# The 9-3 physisorption potential: O₂ above an amorphous alumina film

An O₂ molecule above an oxide film interacts with every oxide ion in it. If each pair energy has the 12-6 form and the ions are replaced by a uniform density that fills a half-space, the sum over ions becomes an integral with a closed result: a repulsion that falls as the ninth power of the height and an attraction that falls as the third power. The derivation below obtains this potential, the position and depth of its well, the stiffness of the well, and the contribution of the deeper part of the film.

## 1. Premises and conventions

**Pair energy.** The molecule is treated as a point without orientation. Its energy with one oxide ion at distance $r$ is the 12-6 form

$$u(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right],\qquad \varepsilon>0,\ \sigma>0 .$$

Here $\varepsilon$ is the depth of the pair well and $\sigma$ is the distance at which $u$ passes through zero. The energy is zero at infinite separation, so a negative value means binding.

**Dispersion coefficient.** The attractive part is written as $-C_6/r^6$. Comparison with $u(r)$ gives

$$C_6=4\varepsilon\sigma^6 .$$

**Additivity.** The total energy is the sum of the pair energies. The presence of one ion does not change the energy of the molecule with another.

**Sites.** The oxide ions are the only interaction sites. The aluminium ions receive no pair energy of their own in this model.

**Continuum.** The sites are replaced by a constant number density $n$ that fills the half-space below a flat plane. The density is zero above the plane. The ions do not move when the molecule approaches.

**Height.** The molecule is at height $z>0$ above the edge of the continuum. This height is measured from the edge plane and not from the centre of an ion.

With these premises the energy is

$$V(z)=n\int_{\text{half-space}}u(r)\,d^3r' ,$$

where $r$ is the distance from the molecule to the volume element $d^3r'$.

## 2. The half-space integral of an inverse power

Both terms of $u$ are inverse powers of $r$, so one integral serves for both:

$$I_m(z)=\int_{\text{half-space}}\frac{d^3r'}{r^m}.$$

Let $\zeta\ge 0$ be the depth of a volume element below the surface, and let $\rho$ be its lateral distance from the vertical line through the molecule. The vertical distance from the molecule to the element is $s=z+\zeta$. Pythagoras gives $r^2=\rho^2+s^2$, and a ring of radius $\rho$ has the volume $2\pi\rho\,d\rho\,d\zeta$. At fixed $z$, $d\zeta=ds$, and $s$ runs from $z$ to infinity. Therefore

$$I_m(z)=\int_z^\infty ds\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+s^2)^{m/2}} .$$

**Lateral integral.** At fixed $s$, differentiating $r^2=\rho^2+s^2$ gives $\rho\,d\rho=r\,dr$. The lower limit $\rho=0$ becomes $r=s$. Hence

$$\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+s^2)^{m/2}}
=2\pi\int_s^\infty r^{1-m}\,dr
=\frac{2\pi}{(m-2)\,s^{m-2}},\qquad m>2 .$$

The condition $m>2$ makes the contribution of the upper limit vanish. Integration over a plane has raised the power of the distance by two.

**Depth integral.** The remaining integral is

$$I_m(z)=\frac{2\pi}{m-2}\int_z^\infty s^{2-m}\,ds
=\frac{2\pi}{(m-2)(m-3)\,z^{m-3}},\qquad m>3 .$$

The condition is now $m>3$, because $s^{3-m}$ must vanish at infinite depth. The integrand is positive, so by Tonelli's theorem the order of integration does not affect the result.

The two powers needed are

$$I_{12}(z)=\frac{2\pi}{10\cdot 9\,z^9}=\frac{\pi}{45\,z^9},
\qquad
I_6(z)=\frac{2\pi}{4\cdot 3\,z^3}=\frac{\pi}{6\,z^3}.$$

## 3. Assembling the 9-3 potential

Both integrals are finite for $z>0$, so the integral of the difference equals the difference of the integrals:

$$V(z)=4n\varepsilon\left[\sigma^{12}I_{12}(z)-\sigma^6I_6(z)\right]
=4\pi n\varepsilon\left[\frac{\sigma^{12}}{45z^9}-\frac{\sigma^6}{6z^3}\right].$$

Taking $\sigma^3/6$ out of the bracket leaves the factor $6/45=2/15$ in the repulsive term. The result is

$$\boxed{V(z)=\frac{2\pi}{3}\,n\varepsilon\sigma^3\left[\frac{2}{15}\left(\frac{\sigma}{z}\right)^9-\left(\frac{\sigma}{z}\right)^3\right]}$$

The product $n\sigma^3$ is a pure number, so the prefactor has the unit of $\varepsilon$, as an energy must.

**Long-range coefficient.** As $z$ grows, the ratio of the repulsive to the attractive term falls as $z^{-6}$. The leading behaviour is therefore $V\to -C_3/z^3$, with

$$C_3=\frac{2\pi}{3}n\varepsilon\sigma^6=\frac{\pi n C_6}{6}.$$

The second equality follows from $C_6=4\varepsilon\sigma^6$.

**Zero of the potential.** Setting the bracket to zero gives $(z/\sigma)^6=2/15$. The energy is positive below $z_0=(2/15)^{1/6}\sigma$ and negative above it.

## 4. Position of the minimum

Differentiation of the boxed result gives

$$\frac{dV}{dz}=\frac{2\pi n\varepsilon\sigma^6}{z^4}\left[1-\frac{2}{5}\left(\frac{\sigma}{z}\right)^6\right].$$

The factor before the bracket is positive. The bracket increases with $z$ and vanishes once, at

$$\boxed{z_{\min}=\left(\frac{2}{5}\right)^{1/6}\sigma}$$

Below this height the slope is negative, and above it the slope is positive. The stationary point is therefore the global minimum for $z>0$. Its position is 0.858 times $\sigma$.

**A second route through the top layer.** Consider a thin sheet of the solid at vertical distance $s$ from the molecule. The lateral integral of Section 2 gives its energy per unit thickness:

$$w(s)=8\pi n\varepsilon\left[\frac{\sigma^{12}}{10s^{10}}-\frac{\sigma^6}{4s^4}\right].$$

The total energy is $V(z)=\int_z^\infty w(s)\,ds$, so $dV/dz=-w(z)$. Raising the molecule by $dz$ changes the energy as much as removing a top sheet of thickness $dz$ would. At equilibrium the top sheet must contribute zero energy. The condition $w(z)=0$ gives $(z/\sigma)^6=4/10$, which is the same minimum.

This also explains why $z_{\min}$ is smaller than $\sigma$. The part of the top sheet directly under the molecule lies inside $\sigma$ and contributes positive energy. The part with $r>\sigma$ contributes negative energy. The two contributions cancel when the sheet is at the distance $z_{\min}$.

## 5. Depth of the well

At the minimum $(\sigma/z_{\min})^6=5/2$, and therefore $(\sigma/z_{\min})^3=\sqrt{5/2}$. The bracket in $V$ becomes

$$\frac{2}{15}\cdot\frac{5}{2}\sqrt{\frac52}-\sqrt{\frac52}
=\left(\frac13-1\right)\sqrt{\frac52}
=-\frac23\sqrt{\frac52}.$$

The depth is defined as the positive number $D=-V(z_{\min})$. With $\sqrt{5/2}=\sqrt{10}/2$,

$$\boxed{D=\frac{2\pi}{3}\cdot\frac23\cdot\frac{\sqrt{10}}{2}\,n\varepsilon\sigma^3
=\frac{2\sqrt{10}}{9}\,\pi n\varepsilon\sigma^3}$$

The repulsive term cancels one third of the attractive term at the minimum.

The formulas separate the roles of the parameters. At fixed $\varepsilon$ and $\sigma$, a change in the site density changes $D$ in proportion and leaves $z_{\min}$ where it was. A change in $\varepsilon$ does the same. A change in $\sigma$ moves the minimum in proportion and changes the depth as $\sigma^3$.

## 6. The potential in terms of its own well

It is convenient to replace the pair parameters by $D$ and $z_{\min}$. Substituting $\sigma=(5/2)^{1/6}z_{\min}$ into the boxed potential gives

$$V(z)=\frac{2\pi}{3}n\varepsilon\sigma^3\sqrt{\frac52}
\left[\frac13\left(\frac{z_{\min}}{z}\right)^9-\left(\frac{z_{\min}}{z}\right)^3\right].$$

The prefactor equals $3D/2$, because $D$ is two thirds of it. Hence

$$V(z)=\frac D2\left[\left(\frac{z_{\min}}{z}\right)^9-3\left(\frac{z_{\min}}{z}\right)^3\right].$$

At $z=z_{\min}$ the bracket is $-2$, which returns $V=-D$.

**Stiffness.** The second derivative of $z^{-9}$ is $90z^{-11}$, and that of $z^{-3}$ is $12z^{-5}$. At the minimum,

$$V''(z_{\min})=\frac{D}{2z_{\min}^2}(90-36)=\frac{27D}{z_{\min}^2}.$$

Expand $V$ to second order about the minimum and let the molecule, of mass $M$, move as a whole along the surface normal. The motion is then that of a harmonic oscillator with the quantum

$$\hbar\omega=\frac{\hbar}{z_{\min}}\sqrt{\frac{27D}{M}} .$$

The lowest level of this oscillator lies $\hbar\omega/2$ above the bottom of the well. In the harmonic model, the energy needed to remove the molecule from that level to rest at infinity is $D-\hbar\omega/2$.

## 7. How much of a film does the molecule feel?

Let the oxide end at depth $d$, with empty space below. The sheet at the bottom is at the distance $z+d$ from the molecule, so

$$V_d(z)=\int_z^{z+d}w(s)\,ds=V(z)-V(z+d).$$

The subtraction has a direct meaning. A film is a half-space from which a second half-space, starting at depth $d$, has been removed.

**Share of the attraction.** The attractive energy of a half-space varies as $z^{-3}$. The oxide deeper than $d$ therefore supplies the fraction

$$\eta=\left(\frac{z}{z+d}\right)^3$$

of the attraction. Solving for the depth gives

$$d_\eta=z\left(\eta^{-1/3}-1\right).$$

The depth that holds a chosen share of the attraction is proportional to the height of the molecule. A molecule farther from the surface samples a thicker part of the film.

**Loss of binding at the minimum.** Let $q=z_{\min}/(z_{\min}+d)$. The form of $V$ in Section 6 gives

$$-\frac{V(z_{\min}+d)}{D}=\frac{3q^3-q^9}{2}.$$

This is the fraction of $D$ that is lost at the height $z_{\min}$ when the half-space is replaced by the film. It is positive because $0<q<1$.

## 8. Numerical illustration: O₂ on amorphous alumina

The model film has an assumed oxide-site density $n=$ 5 × 10²² cm$^{-3}$. The assumed pair parameters for O₂ and one oxide ion are $\varepsilon=$ 10 meV and $\sigma=$ 0.33 nm. The results below belong to this model. The mass of O₂ is taken as 32.00 amu, the temperature is 300 K, and the film thickness is 2 nm.

**Step 1: density in reduced form.** The sites per volume $\sigma^3$ number $n\sigma^3=$ 1.80.

**Step 2: position.** The minimum is at $z_{\min}=(2/5)^{1/6}\sigma=$ 0.283 nm above the edge of the continuum.

**Step 3: depth.** The factor $2\sqrt{10}\,\pi/9$ is 2.21. Multiplication by $n\sigma^3$ and by $\varepsilon$ gives $D=$ 39.7 meV.

**Step 4: long-range coefficient.** The pair coefficient is $C_6=4\varepsilon\sigma^6=$ 0.0517 meV nm$^6$. The surface coefficient is then $C_3=\pi nC_6/6=$ 1.35 meV nm$^3$.

The energy of the O₂ molecule above the half-space is plotted against its height $z$, both for the full potential $V(z)$ and for the attraction $-C_3/z^3$ alone, with $n=$ 5 × 10²² cm$^{-3}$, $\varepsilon=$ 10 meV and $\sigma=$ 0.33 nm held fixed. The two curves merge at large height, while closer to the surface the repulsion lifts the full potential away from the attraction and forms the well. At $z_{\min}$ the attraction alone would give a binding of 59.5 meV, compared with the actual depth $D=$ 39.7 meV.

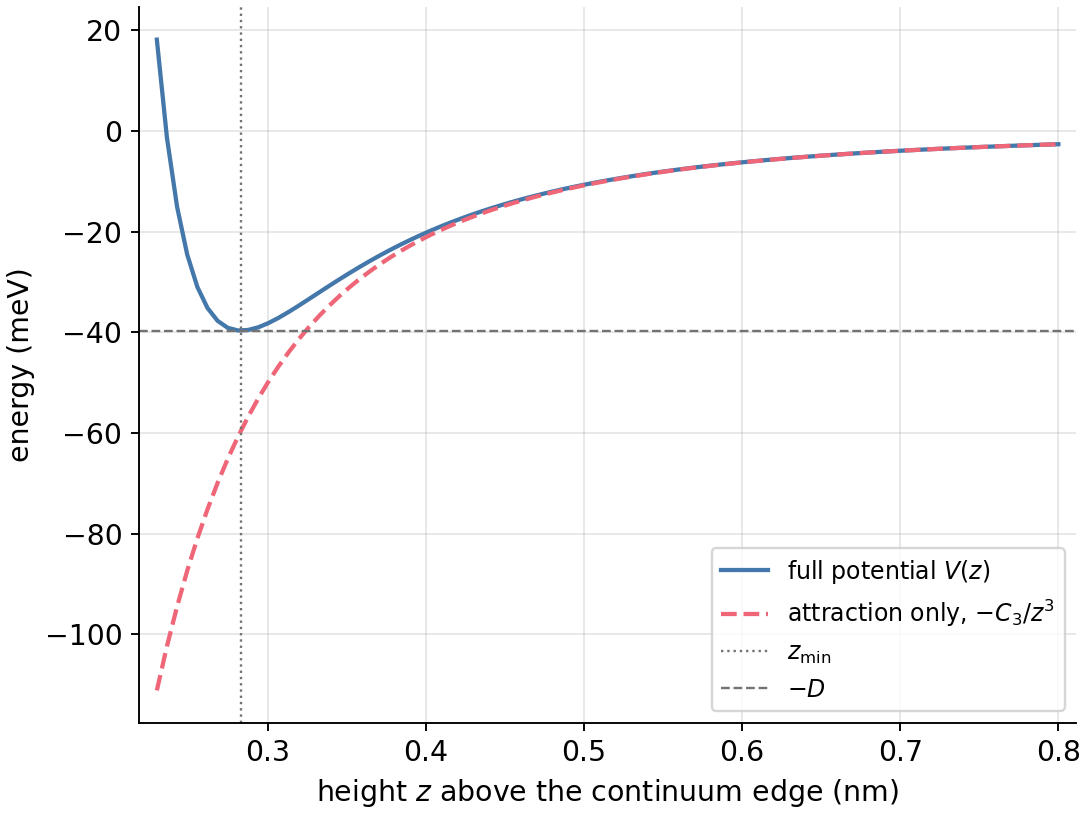

**Step 5: vibration along the normal.** The harmonic quantum is $\hbar\omega=$ 4.18 meV. The removal energy from the lowest harmonic level is $D-\hbar\omega/2=$ 37.6 meV.

**Step 6: film thickness.** At the height $z_{\min}$, the top 1.03 nm of oxide supplies all but one hundredth of the attraction. For the film of 2 nm with empty space below, the fraction of $D$ lost at this height is 0.00286. This is less than one hundredth, so the half-space result gives the energy of this film at $z_{\min}$ to better than one part in a hundred.

**Step 7: effect on the gas next to the film.** Treat the O₂ above the film as a dilute classical gas in thermal equilibrium. The Boltzmann distribution makes the local density of molecules proportional to $e^{-V(z)/k_BT}$. The density at $z_{\min}$ relative to that far from the surface is therefore $e^{D/k_BT}=$ 4.64.

| Quantity | Model value | Unit |
|---|---|---|
| Height of the minimum, $z_{\min}$ | 0.283 | nm |
| Well depth, $D$ | 39.7 | meV |
| Surface coefficient, $C_3$ | 1.35 | meV nm$^3$ |
| Vibrational quantum, $\hbar\omega$ | 4.18 | meV |
| Density ratio at the minimum | 4.64 | none |